\section*{Logarithmic cleaning tail from a spread of binding energies}

\subsection*{Problem}

Zinc bound to the pore walls of a porous organosilicate glass is removed in a citric acid bath, starting at time $t=0$. The system is represented by a model with four premises.

\begin{enumerate}
\item[P1.] Release is of first order. An atom with binding energy $E$, taken to be the barrier for its release into the bath, leaves with the rate constant
\begin{equation}\label{eq:rate}
k(E)=\nu\,e^{-E/k_BT}.
\end{equation}
The prefactor $\nu$ is the same for all sites. The temperature $T$ and the composition of the bath are constant, and the action of the acid is contained in $\nu$ and $E$.
\item[P2.] There is no readsorption: a released atom counts as removed.
\item[P3.] An atom keeps its binding energy until it leaves. It does not hop to other sites, and its energy does not depend on the coverage.
\item[P4.] At $t=0$ the energies of the occupied sites are distributed uniformly between $E_a$ and $E_b=E_a+W$, with $W>0$.
\end{enumerate}

Let $N(t)$ be the number of bound atoms per unit wall area, and let $N_0=N(0)$. Find the residue $f=N/N_0$ and its slope against $\ln t$, (a) from rate equations and (b) from the statistics of the residence time of one atom. (c) Evaluate the result for a model surface. (d) State what each route assumes.

\subsection*{Notation}

The largest and smallest rate constants and the reduced width of the energy band are
\begin{equation}\label{eq:defs}
k_{\max}=k(E_a),\qquad k_{\min}=k(E_b),\qquad
w=\frac{W}{k_BT}=\ln\frac{k_{\max}}{k_{\min}}.
\end{equation}
For $u>0$ the exponential integral is defined by
\begin{equation}\label{eq:E1}
E_1(u)=\int_u^\infty\frac{e^{-v}}{v}\,dv .
\end{equation}
It has the known decomposition
\begin{equation}\label{eq:Ein}
E_1(u)=-\gamma-\ln u+\mathrm{Ein}(u),\qquad
\mathrm{Ein}(u)=\int_0^u\frac{1-e^{-v}}{v}\,dv ,
\end{equation}
where $\gamma=0.5772$ is Euler's constant. Using $1/v<1/u$ in the first integral and $0<1-e^{-v}<v$ in the second gives
\begin{equation}\label{eq:bounds}
0<E_1(u)<\frac{e^{-u}}{u},\qquad 0<\mathrm{Ein}(u)<u .
\end{equation}

\subsection*{(a) First route: rate equations summed over energy}

\paragraph{Step 1: one class of sites.}
Let $n(E,t)\,dE$ be the number of bound atoms per unit area with energies between $E$ and $E+dE$. By P2 this class gains nothing from the bath, and by P3 it exchanges nothing with other classes. With P1 and P4 it obeys
\begin{equation}\label{eq:ode}
\frac{\partial n}{\partial t}=-k(E)\,n,\qquad
n(E,0)=\frac{N_0}{W}\quad (E_a\le E\le E_b).
\end{equation}
Since $k(E)$ does not depend on time, the solution is
\begin{equation}\label{eq:class}
n(E,t)=\frac{N_0}{W}\,e^{-k(E)t}.
\end{equation}

\paragraph{Step 2: the sum over classes.}
Integration over the band gives
\begin{equation}\label{eq:sum}
f(t)=\frac1W\int_{E_a}^{E_b}\exp\!\left(-\nu t\,e^{-E/k_BT}\right)dE .
\end{equation}
At fixed $t>0$ substitute $u=k(E)t$, so that $dE=-k_BT\,du/u$. The limit $E_a$ becomes $k_{\max}t$ and the limit $E_b$ becomes $k_{\min}t$. The minus sign reverses the limits:
\begin{equation}
f(t)=\frac{k_BT}{W}\int_{k_{\min}t}^{k_{\max}t}\frac{e^{-u}}{u}\,du .
\end{equation}
This is the difference of two integrals of the form \eqref{eq:E1}, and therefore
\begin{equation}\label{eq:result}
\boxed{\;\frac{N}{N_0}=\frac{k_BT}{W}\left[E_1(k_{\min}t)-E_1(k_{\max}t)\right].\;}
\end{equation}

\paragraph{Step 3: short and long times.}
When \eqref{eq:Ein} is inserted for both terms, the constants $\gamma$ cancel and the logarithms combine to $w$:
\begin{equation}
f=1-\frac{\mathrm{Ein}(k_{\max}t)-\mathrm{Ein}(k_{\min}t)}{w}
=1-\frac{k_{\max}-k_{\min}}{w}\,t+O(t^2).
\end{equation}
Thus $f\to1$ as $t\to0$, and the initial decay is linear in $t$ with the band average of $k(E)$ as its rate. At the other end, \eqref{eq:bounds} gives $f<e^{-k_{\min}t}/(w\,k_{\min}t)$. Beyond $t=1/k_{\min}$ the residue therefore lies below a decaying exponential.

\paragraph{Step 4: the logarithmic range.}
Inserting \eqref{eq:Ein} for the first term of \eqref{eq:result} and leaving the second as it stands gives
\begin{equation}\label{eq:split}
f=f_{\log}+\frac{\mathrm{Ein}(k_{\min}t)-E_1(k_{\max}t)}{w},
\end{equation}
where
\begin{equation}\label{eq:log}
f_{\log}(t)=-\frac{k_BT}{W}\left[\gamma+\ln(k_{\min}t)\right].
\end{equation}
By \eqref{eq:bounds} the remainder is confined to
\begin{equation}\label{eq:error}
-\frac{e^{-k_{\max}t}}{w\,k_{\max}t}<f-f_{\log}<\frac{k_{\min}t}{w}.
\end{equation}
For $1/k_{\max}\ll t\ll1/k_{\min}$ both bounds are small in magnitude compared with $1/w$. In this range the residue follows the straight line \eqref{eq:log} in $\ln t$, whose slope is $-k_BT/W$.

\paragraph{Step 5: the origin of the slope.}
With $E^*(t)=k_BT\ln(\nu t)$, equation \eqref{eq:class} reads
\begin{equation}
n(E,t)=\frac{N_0}{W}\exp\!\left[-e^{-(E-E^*)/k_BT}\right].
\end{equation}
This is a step of fixed shape: classes several $k_BT$ below $E^*$ are nearly empty, and classes several $k_BT$ above it are nearly full. The step reaches $E_a$ at $t=1/k_{\max}$ and $E_b$ at $t=1/k_{\min}$. It advances by $k_BT$ per unit of $\ln t$ through a band that holds $N_0/W$ atoms per unit area and energy. The product of these two factors is the loss $N_0k_BT/W$ per unit of $\ln t$.

\subsection*{(b) Second route: the distribution of the logarithm of the residence time}

\paragraph{Step 1: one atom.}
Choose one of the initially bound atoms at random. Its energy $E$ is a random variable, uniform on the band by P4. Let $\tau$ be the time at which it leaves, and let $s(t)$ be the probability that $\tau>t$ at given $E$. Here P1 is read as the statement that release has no memory and that the mean residence time is $1/k(E)$. Absence of memory means
\begin{equation}\label{eq:memory}
s(t+t')=s(t)\,s(t').
\end{equation}
The non-increasing solutions of this functional equation with a finite, non-zero mean residence time are exponentials, and the mean fixes the decay constant as $k(E)$. The scaled time $X=k(E)\tau$ therefore exceeds a value $x\ge0$ with probability $e^{-x}$. This law is the same for every $E$, so $X$ and $E$ are independent random variables.

\paragraph{Step 2: a sum of independent variables.}
From \eqref{eq:rate} and \eqref{eq:defs}, $k_{\max}\tau=X\,e^{(E-E_a)/k_BT}$. Taking the logarithm turns this product into a sum:
\begin{equation}\label{eq:add}
y\equiv\ln(k_{\max}\tau)=\xi+z,\qquad
\xi=\frac{E-E_a}{k_BT},\qquad z=\ln X .
\end{equation}
The variable $\xi$ has the constant density $1/w$ between $0$ and $w$. The variable $z$ lies below a given value when $X$ lies below the exponential of that value. Its cumulative distribution and its density are thus
\begin{equation}
G(z)=1-\exp(-e^{z}),\qquad g(z)=G'(z)=\exp(z-e^{z}).
\end{equation}

\paragraph{Step 3: convolution.}
The density of a sum of independent variables is the convolution of their densities. Because $\xi$ has a constant density, the convolution is a difference of two values of $G$:
\begin{equation}\label{eq:conv}
p(y)=\frac1w\int_0^w g(y-\xi)\,d\xi=\frac{G(y)-G(y-w)}{w}.
\end{equation}
Written out, it is
\begin{equation}\label{eq:density}
p(y)=\frac1w\left[\exp(-e^{y-w})-\exp(-e^{y})\right].
\end{equation}

\paragraph{Step 4: the residue.}
By P2 the atom is bound at time $t$ if and only if $\tau>t$, that is, if $y$ exceeds $y_t=\ln(k_{\max}t)$. The expected fraction of atoms still bound equals the probability of this event:
\begin{equation}\label{eq:tail}
f(t)=\int_{y_t}^\infty p(y)\,dy .
\end{equation}
The two terms of \eqref{eq:density} give separately convergent integrals. Put $v=e^{y-w}$ in the first and $v=e^{y}$ in the second, so that $dy=dv/v$ in both. The lower limits become $e^{y_t-w}=k_{\min}t$ and $e^{y_t}=k_{\max}t$, and
\begin{equation}
f=\frac1w\left[\int_{k_{\min}t}^\infty\frac{e^{-v}}{v}\,dv-\int_{k_{\max}t}^\infty\frac{e^{-v}}{v}\,dv\right]
=\frac{k_BT}{W}\left[E_1(k_{\min}t)-E_1(k_{\max}t)\right].
\end{equation}
This agrees with \eqref{eq:result} and was obtained without any equation of part (a).

\paragraph{Step 5: the slope.}
Since $dy_t=d\ln t$, equation \eqref{eq:tail} shows that the slope is $-p(y_t)$:
\begin{equation}\label{eq:slope}
\frac{df}{d\ln t}=-\frac{k_BT}{W}\left(e^{-k_{\min}t}-e^{-k_{\max}t}\right)
=-\frac{k_BT}{W}\,(1-\delta).
\end{equation}
The relative deficit $\delta=1-e^{-k_{\min}t}+e^{-k_{\max}t}$ satisfies $0<\delta<k_{\min}t+e^{-k_{\max}t}$. Choose a tolerance $\varepsilon$ between $0$ and $1$, and require each term of this upper bound to be at most $\varepsilon/2$. The slope then differs from $-k_BT/W$ by less than the fraction $\varepsilon$ throughout
\begin{equation}\label{eq:window}
\frac{\ln(2/\varepsilon)}{k_{\max}}\le t\le\frac{\varepsilon}{2k_{\min}} .
\end{equation}
The logarithmic tail is thus the flat top of the density of $\ln\tau$.

\paragraph{Step 6: the intercept.}
At given $z$, the probability that $\xi>y_t-z$ is $(w-y_t+z)/w$, provided $y_t-z$ lies between $0$ and $w$. Extend this linear expression to all $z$ and average it, using $y_t-w=\ln(k_{\min}t)$ and
\begin{equation}
\langle z\rangle=\int_0^\infty e^{-x}\ln x\,dx=-\gamma .
\end{equation}
The average is $-[\gamma+\ln(k_{\min}t)]/w$, which is the line \eqref{eq:log}. Euler's constant in its intercept is minus the mean logarithm of the scaled residence time.

\subsection*{(c) Numerical example}

Take $T=300$ K and the assumed parameters $\nu=10^{13}\ \mathrm{s^{-1}}$, $E_a=0.75$ eV and $E_b=1.10$ eV. The results below belong to this model surface and are not data for zinc on a real glass.

The width is $W=0.35$ eV, so $w=13.5$. The limiting times are $1/k_{\max}=0.398$ s and $1/k_{\min}=3.01 \times 10^{5}$ s. The line \eqref{eq:log} has the slope $-0.0739$, so a tenfold increase of the cleaning time lowers it by $(\ln 10)/w=0.170$. For $\varepsilon=0.02$ the interval \eqref{eq:window} runs from $1.83$ s to $3010$ s. Equations \eqref{eq:result}, \eqref{eq:log} and \eqref{eq:slope} give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $f$ & $f_{\log}$ & $1-\delta$ \\
\hline
$0.1$ & $0.9825$ & $1.0593$ & $0.222$ \\
$10$ & $0.7192$ & $0.7192$ & $1.000$ \\
$100$ & $0.5491$ & $0.5491$ & $1.000$ \\
$1000$ & $0.3793$ & $0.3790$ & $0.997$ \\
$10^{5}$ & $0.0615$ & $0.0389$ & $0.718$ \\
$10^{6}$ & $0.0006$ & $-0.1312$ & $0.036$ \\
\hline
\end{tabular}
\end{center}

The second, third and fourth rows lie inside the interval \eqref{eq:window}. The first row has $t<1/k_{\max}$, and the line exceeds $1$ there. The last row has $t>1/k_{\min}$, and the line is negative there.

Solving \eqref{eq:log} for the time at which the line reaches a residue $\phi$ gives
\begin{equation}
t_\phi=\frac{e^{-\gamma-w\phi}}{k_{\min}},\qquad
t_{1/2}=\frac{e^{-\gamma}}{\sqrt{k_{\min}k_{\max}}},\qquad
\frac{t_{1/4}}{t_{1/2}}=e^{w/4}.
\end{equation}
For the model, $t_{1/2}=194$ s and $t_{1/4}=5740$ s. The corresponding roots of the full expression \eqref{eq:result} are $194$ s and $5850$ s. Reaching one quarter thus takes $30.1$ times as long as reaching one half, whereas decay with a single rate constant gives a factor of $2$.

A long straight stretch dominates the residue of the model surface, plotted against $t$ on a logarithmic axis for $T=300$ K and $w=13.5$. The full result \eqref{eq:result} follows the line $f_{\log}$ over most of the range between $1/k_{\max}=0.398$ s and $1/k_{\min}=3.01 \times 10^{5}$ s, and it levels off at $1$ for shorter and at $0$ for longer times. A decay with a single rate constant and the same half-life of $194$ s, drawn for comparison, completes most of its fall within about two decades of time.

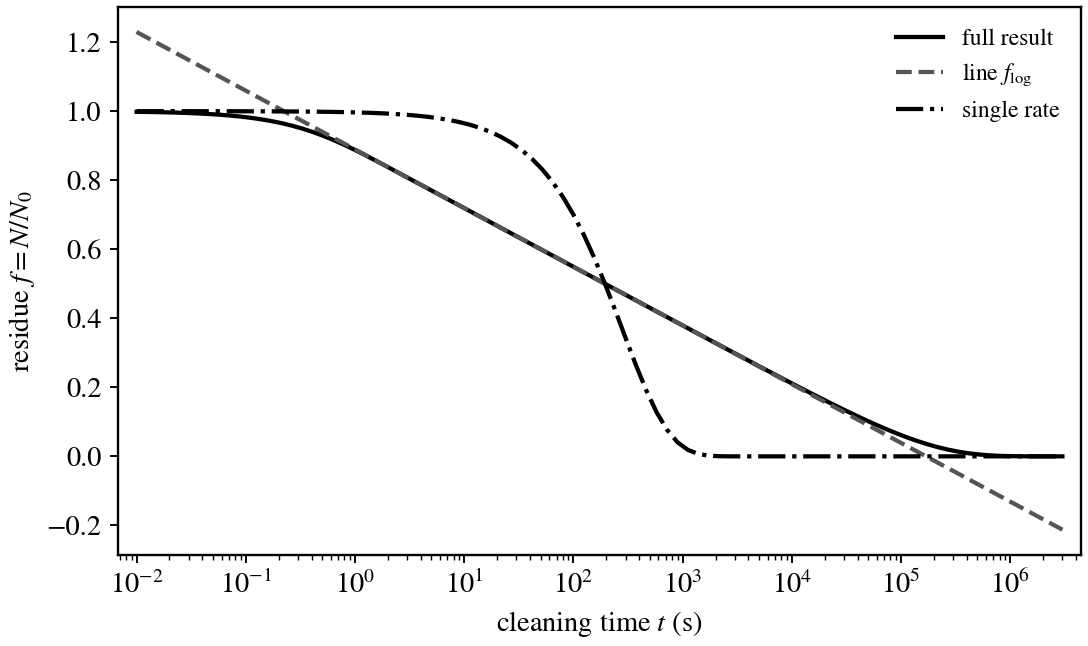

\subsection*{(d) What each route assumes}

\paragraph{First route.}
The coverage is treated as a continuous, deterministic density in energy that obeys a linear rate law. P2 removes a source term from \eqref{eq:ode}, and P3 removes the terms that would couple different energies. The constancy of $k(E)$ in P1 gives the exponential \eqref{eq:class}. The Arrhenius form with a common prefactor turns $dE$ into a constant multiple of $du/u$, and P4 takes the initial density out of the integral \eqref{eq:sum}. This route needs no probability law for single atoms. It yields the energy profile $n(E,t)$ of the residue and makes no statement about fluctuations.

\paragraph{Second route.}
Each atom is assigned a random energy and a release without memory, equation \eqref{eq:memory}. P3 lets one value of $E$ govern the whole stay of the atom. The Arrhenius form with a common prefactor makes $\ln\tau$ the sum \eqref{eq:add} of an energy term and an independent random term. P4 reduces the convolution to the difference \eqref{eq:conv}, and P2 identifies being bound with not yet having left. This route needs no large number of atoms, and its $f$ is an expectation value. Because expectation values add, it does not require different atoms to be independent.

If the energies and release events of different atoms are also assumed independent, the number $m$ left out of $M$ initial atoms is binomial:
\begin{equation}
\langle m\rangle=Mf,\qquad
\frac{\sqrt{\operatorname{Var}m}}{\langle m\rangle}=\sqrt{\frac{1-f}{Mf}} .
\end{equation}
For a patch of the model surface with $M=10000$ atoms, this relative scatter is $0.91$ per cent at $t=100$ s. At fixed $t$ it vanishes as $M\to\infty$, so the random residue tends to the deterministic one of the first route.

\paragraph{Both routes.}
The two derivations share P1 to P4, so their agreement checks the calculation and does not test these premises. Under them, \eqref{eq:result} holds for every $t>0$ and every $W>0$. The interval \eqref{eq:window}, in which the slope is guaranteed to the tolerance $\varepsilon$, has a positive length when
\begin{equation}
W>k_BT\,\ln\!\left[\frac{2}{\varepsilon}\ln\frac{2}{\varepsilon}\right],
\end{equation}
which is $W>0.159$ eV for the temperature and tolerance of part (c).

Finally, \eqref{eq:result} is fixed by the two rate constants $k_{\min}$ and $k_{\max}$. Raising both band edges by $\Delta$ and multiplying $\nu$ by $e^{\Delta/k_BT}$ leaves both unchanged. A cleaning curve at one known temperature therefore determines the width $W$, but it does not determine $E_a$ and $\nu$ separately.